# Wire width and spacing for greatest unrepeated bandwidth density

## The quantity to be maximised

**Student:** I have one metal layer of fixed thickness and must carry as many bits per second as possible through each micrometre of its width. Narrower wires fit more lines into that width. Why not take the smallest width and spacing I can print?

**Lecturer:** Because each line also slows down. Let us fix the model before we argue about who wins. The layer holds a long array of parallel lines of width $w$, edge-to-edge spacing $s$, thickness $t$ and length $L$. A conducting plane lies a gap $H$ above the lines and another lies $H$ below. The insulator has permittivity $\varepsilon$ and the metal has resistivity $\rho$. No repeater interrupts the length $L$.

**Student:** Then the resistance of one line is $R=\rho L/(wt)$. For the capacitance I count two side walls and two faces.

**Lecturer:** Yes, each as a parallel plate, with the neighbours and both planes held at constant potential:

$$C=\varepsilon L\left(\frac{2t}{s}+\frac{2w}{H}\right).$$

The first term is the side part and the second is the plane part. The bit rate of one line is taken as $B=K/(RC)$, with $K$ a pure number. The bandwidth density is that rate divided by the pitch:

$$D=\frac{B}{w+s}=\frac{K}{RC\,(w+s)} .$$

Bits are counted as pure numbers, so $D$ has the unit of one over time and length. We hold $t$, $H$, $L$, $\rho$, $\varepsilon$ and $K$ fixed, and let $w$ and $s$ take any positive values.

**Student:** I object to $K$ already. If a wider line has a different pulse shape, $K$ depends on $w$, and the whole optimisation is wrong.

**Lecturer:** Then let us test that. Neglect inductance and leakage, drive the near end with an ideal voltage source, and leave the far end open. Ohm's law and charge conservation along the line give

$$\frac{\partial^2 v}{\partial x^2}=\frac{RC}{L^2}\,\frac{\partial v}{\partial t'} ,$$

where $t'$ is time. Now measure position by $\xi=x/L$ and time by $\tau=t'/(RC)$.

**Student:** That turns it into $\partial^2v/\partial\xi^2=\partial v/\partial\tau$. The dimensions of the wire have vanished.

**Lecturer:** So has any way for them to change the pulse shape. If a bit lasts $T$, the far-end waveform, as a function of $\tau$ and as a fraction of the swing, depends on the bit pattern and on $T/(RC)$. A requirement on that waveform therefore fixes a value of $T/(RC)$, which we call $1/K$. It is the same for every $w$ and $s$.

**Student:** And what does a particular $K$ mean in volts?

**Lecturer:** Take a single step of height $V$ applied to an uncharged line. Expanding the missing voltage $V-v$ in the sines that vanish at $\xi=0$ and have zero slope at $\xi=1$ gives, at the far end,

$$\frac{v}{V}=1-\sum_{n=0}^{\infty}\frac{4(-1)^n}{(2n+1)\pi}\,e^{-(2n+1)^2\pi^2\tau/4}.$$

For our numbers I shall use an assumed $K$ of 1. One bit time after the step, at $\tau=1/K$, the far end stands at 89.2 percent of $V$.

**Student:** Fine, $K$ is a constant. Back to my narrow wires.

**Lecturer:** Multiply out the product of resistance and capacitance:

$$RC=2\rho\varepsilon L^2\left(\frac{1}{ws}+\frac{1}{tH}\right).$$

Suppose $ws$ is so small that the first term dominates. Halve both $w$ and $s$. What happens?

**Student:** $RC$ grows fourfold, so each line runs at a quarter of its rate. I have twice as many lines. The density is halved. So I should go wide instead?

**Lecturer:** Suppose $ws$ is so large that the second term dominates, and double both.

**Student:** Then $RC$ stays put and I have half as many lines. The density is halved again. There must be a best size in between.

## First derivation: a sum of squares

**Lecturer:** Write $a=\sqrt{tH}$, which is a length, and look at the reciprocal of $D$:

$$\frac{1}{D}=\frac{2\rho\varepsilon L^2}{K}\,(w+s)\left(\frac{1}{ws}+\frac{1}{a^2}\right).$$

Making $D$ large means making this small. Expand the product.

**Student:** $(w+s)/(ws)$ is $1/s+1/w$. The other term is $w/a^2+s/a^2$. So I get

$$(w+s)\left(\frac{1}{ws}+\frac{1}{a^2}\right)=\left(\frac1w+\frac{w}{a^2}\right)+\left(\frac1s+\frac{s}{a^2}\right).$$

Wait. Width and spacing share the same pitch, and the side capacitance depends on $s$ while the resistance depends on $w$. How can they end up in separate brackets?

**Lecturer:** The coupling sits in the product $ws$ and in the sum $w+s$, and the quotient $(w+s)/(ws)$ undoes both. The identity you just wrote is the proof. Now complete the square in each bracket.

**Student:** For the first one,

$$\frac1w+\frac{w}{a^2}=\frac{2}{a}+\frac{a^2-2aw+w^2}{a^2w}=\frac2a+\frac{(w-a)^2}{a^2w}.$$

The second is the same with $s$ in place of $w$.

**Lecturer:** Put them together:

$$\frac{1}{D}=\frac{2\rho\varepsilon L^2}{K}\left[\frac4a+\frac{(w-a)^2}{a^2w}+\frac{(s-a)^2}{a^2s}\right].$$

For positive $w$ and $s$ neither square term can be negative. Both vanish at $w=a$ and $s=a$, and nowhere else.

**Student:** So the smallest reciprocal is $8\rho\varepsilon L^2/(Ka)$, and

$$\boxed{\,w=s=\sqrt{tH},\qquad D_{\max}=\frac{K\sqrt{tH}}{8\rho\varepsilon L^2}\,}$$

I never took a derivative. Is this a local maximum or the maximum?

**Lecturer:** The maximum over all positive $w$ and $s$, since the bracket was bounded for all of them at once. The same formula also gives the price of missing the target. With $w=s=x$ it becomes

$$\frac{D}{D_{\max}}=\frac{2}{x/a+a/x}.$$

**Student:** Replacing $x$ by $a^2/x$ changes nothing. So half the best size and twice the best size cost the same: each gives $4/5$ of the maximum.

## Second derivation: a balance of percentages

**Student:** The square trick looks lucky. I would like to see the answer come from the physics of resistance and capacitance, without that identity.

**Lecturer:** Then forget the expansion and go back to $D=K/[RC(w+s)]$. Ask by what percentage each factor changes when $w$ grows by a small percentage at fixed $s$. Let $f$ be the side part's share of the total capacitance:

$$f=\frac{t/s}{t/s+w/H}.$$

**Student:** $R$ goes as $1/w$, so it falls by one percent per percent. In $C$ the plane part grows in proportion to $w$ and the side part stays, so $C$ grows by $1-f$ percent. The pitch grows by $w/(w+s)$ percent.

**Lecturer:** Collect the gain and the losses:

$$\frac{\partial\ln D}{\partial\ln w}=1-(1-f)-\frac{w}{w+s}=f-\frac{w}{w+s}.$$

Now do the same for $s$.

**Student:** $R$ does not change. The side part goes as $1/s$, so $C$ falls by $f$ percent. The pitch grows by $s/(w+s)$ percent:

$$\frac{\partial\ln D}{\partial\ln s}=f-\frac{s}{w+s}.$$

At a maximum inside the allowed region both must vanish. Then $w/(w+s)=f=s/(w+s)$, which forces $w=s$ and $f=1/2$.

**Lecturer:** And what does $f=1/2$ say about the capacitance?

**Student:** That the side part equals the plane part: $t/s=w/H$, or $ws=tH$. With $w=s$ this gives $w=s=\sqrt{tH}$ again. But I have found a stationary point. It could be a saddle, or the true maximum could hide at the edge, with $w$ going to zero.

**Lecturer:** Both doubts are fair, and simple bounds settle them. First evaluate $D$ at the stationary point. The two parts of $C$ are equal, so $C=4\varepsilon La/H$, and $R=\rho L/(at)$.

**Student:** Then $RC=4\rho\varepsilon L^2/(tH)$. Dividing $K/(RC)$ by the pitch $2a$ gives

$$D_0=\frac{K\,tH}{4\rho\varepsilon L^2}\cdot\frac{1}{2a}=\frac{Ka}{8\rho\varepsilon L^2}.$$

**Lecturer:** Now bound $D$ elsewhere. Set $Q=K/(2\rho\varepsilon L^2)$, so that $D_0=Qa/4$. The full capacitance exceeds its side part. Keeping the side part alone therefore overestimates the density:

$$D<Q\,\frac{ws}{w+s}.$$

The right side is smaller than $Qw$ and smaller than $Qs$.

**Student:** So if $w\le a/8$ or $s\le a/8$, then $D<Qa/8$, which is half of $D_0$. Thin wires and thin gaps are out.

**Lecturer:** For large pitch keep the plane part alone. Then $RC>2\rho\varepsilon L^2/a^2$, and

$$D<\frac{Qa^2}{w+s}.$$

**Student:** If $w+s\ge 8a$, this is again at most $Qa/8$, so $D$ is below half of $D_0$. What remains is the triangle with $w\ge a/8$, $s\ge a/8$ and $w+s\le 8a$.

**Lecturer:** That triangle is closed and bounded, and $D$ is continuous on it, so $D$ attains a greatest value there. The triangle contains the point $w=s=a$, so the greatest value is at least $D_0$. On the edges of the triangle $D$ is below $D_0/2$.

**Student:** Then the greatest value lies in the interior, where both derivatives vanish. We found a single point where they do. So it is the maximum, and outside the triangle nothing comes close to it. I withdraw the saddle.

## A model layer in numbers

**Student:** I want to see sizes. Say a metal layer in an oxide with $t$ = 400 nm and $H$ = 900 nm, and lines 5 mm long.

**Lecturer:** We treat it as a model system. Its assumed resistivity is 3 × 10⁻⁸ Ω m and its assumed relative permittivity is 4. The results belong to this model. The best width and the best spacing are both 600 nm. One line then has a resistance of 625 Ω and a product $RC$ of 295 ps. With the assumed $K$ it carries 3.39 bits per nanosecond, and the density is 2.82 bits per nanosecond and micrometre.

Our first argument, that a best size must lie between the limits of small and large $ws$, can now be drawn for this layer: the density against the common size $w=s$, with $t$ = 400 nm, $H$ = 900 nm and $L$ = 5 mm held fixed, beside what the side part or the plane part of the capacitance would give alone. The full curve follows the side part for small sizes and the plane part for large ones, and its maximum lies directly below the point where the two limits cross, at $w=s=\sqrt{tH}$.

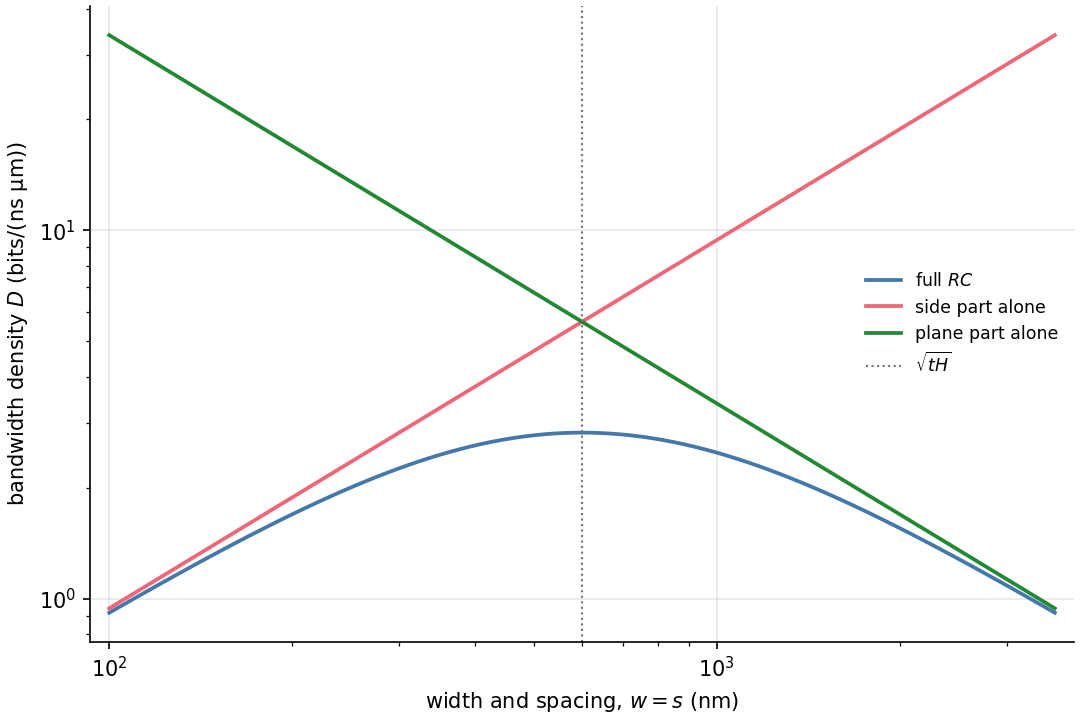

**Student:** And if I insist on wires and gaps of half that size, or of twice that size?

**Lecturer:** Here are the three cases, each with $w=s$:

| Width and spacing (nm) | Rate of one line (bits/ns) | Density (bits/(ns µm)) |
|---|---|---|
| 300 | 1.36 | 2.26 |
| 600 | 3.39 | 2.82 |
| 1200 | 5.42 | 2.26 |

**Student:** The wide lines are the fastest individually, yet the layer as a whole carries less. If the lines were twice as long, would I need other widths?

**Lecturer:** No. $L$ does not enter $\sqrt{tH}$. Doubling $L$ divides the density by four at every width and spacing, so the position of the maximum stays.

**Student:** Suppose the process forbids any width or spacing below some $b$, and $b$ is larger than $a$. Do I trade one against the other?

**Lecturer:** Use the separate brackets of the first derivation. For $y>x\ge a$,

$$\left(\frac1y+\frac{y}{a^2}\right)-\left(\frac1x+\frac{x}{a^2}\right)=(y-x)\left(\frac{1}{a^2}-\frac{1}{xy}\right)>0 .$$

Each bracket rises beyond $a$, so each variable should sit at its own lower limit: $w=s=b$.

## What each route assumes

**Student:** Both routes gave the same box. Do they rest on the same premises?

**Lecturer:** They share the physical ones:

- The capacitance is the parallel-plate sum, without fringe fields.
- The neighbours and the planes stay at constant potential.
- The resistivity does not depend on $w$ or $s$.
- The line has no inductance or leakage, an ideal source and an open end, so $K$ is a constant.
- The array is long enough that the number of lines per width is one over the pitch.

The mathematical premises differ. The first route needs $1/D$ to split into a function of $w$ plus a function of $s$. It needs no derivative and no existence argument. The second needs $D$ to be differentiable, and it needs the bounds at the edges. It does not need the split.

**Student:** Let me break a physical premise, then. My neighbours are not quiet. In the worst case both switch against my line.

**Lecturer:** Let every second line rise from $0$ to $V$ while the others fall from $V$ to $0$. By symmetry a neighbour's voltage is $V-v$, so the voltage across the side gap changes at twice the rate of $v$. The side part of the capacitance counts double. Write the factor as $m$, here with $m=2$:

$$\frac1D=\frac{2\rho\varepsilon L^2}{K}\,(w+s)\left(\frac{m}{ws}+\frac{1}{a^2}\right).$$

**Student:** I can pull out $m$. The bracket is then the old one with $a^2$ replaced by $ma^2$. So the split survives, and

$$w=s=\sqrt{m\,tH},\qquad D_{\max}=\frac{K\sqrt{tH}}{8\sqrt m\,\rho\varepsilon L^2}.$$

**Lecturer:** For the model layer with $m=2$ that means 849 nm and 2.00 bits per nanosecond and micrometre, at the same $K$.

**Student:** Now the resistivity. Suppose it rises in narrow wires.

**Lecturer:** Take the model law $\rho(1+\lambda/w)$, with a constant length $\lambda>0$. The reciprocal density gains the factor $1+\lambda/w$, and this multiplies the bracket that holds $s$. The full split is lost. What does the percentage balance say?

**Student:** The spacing does not affect the new factor, so $f=s/(w+s)$ as before. With $f=a^2/(a^2+ws)$ this reads $a^2(w+s)=s(a^2+ws)$, which gives $s=a$. The best spacing has not moved! For the width, $R$ now falls by an extra $\lambda/(w+\lambda)$ percent per percent:

$$f+\frac{\lambda}{w+\lambda}=\frac{w}{w+s}.$$

**Lecturer:** Insert $f=s/(w+s)$ and $s=a$.

**Student:** Then $\lambda/(w+\lambda)=(w-a)/(w+a)$. Clearing the fractions leaves $w^2-aw-2a\lambda=0$, so

$$w=\frac{a+\sqrt{a^2+8a\lambda}}{2},\qquad s=a .$$

**Lecturer:** This is again the maximum. For any fixed $w$ the bracket in $s$ is least at $s=a$. What is left of $1/D$ is then proportional to

$$\left(1+\frac{\lambda}{w}\right)\frac{(w+a)^2}{a^2w},$$

which grows without bound as $w\to0$ and as $w\to\infty$. Its single stationary point is therefore its minimum. With an assumed $\lambda$ of 40 nm the best width of the model line is 671 nm, while the spacing stays at 600 nm.

**Student:** So the first route gives a bound for all sizes at once when the brackets separate, and the second still finds the balance when they do not. With constant resistivity and quiet neighbours, both end at $w=s=\sqrt{tH}$ and $D_{\max}=K\sqrt{tH}/(8\rho\varepsilon L^2)$.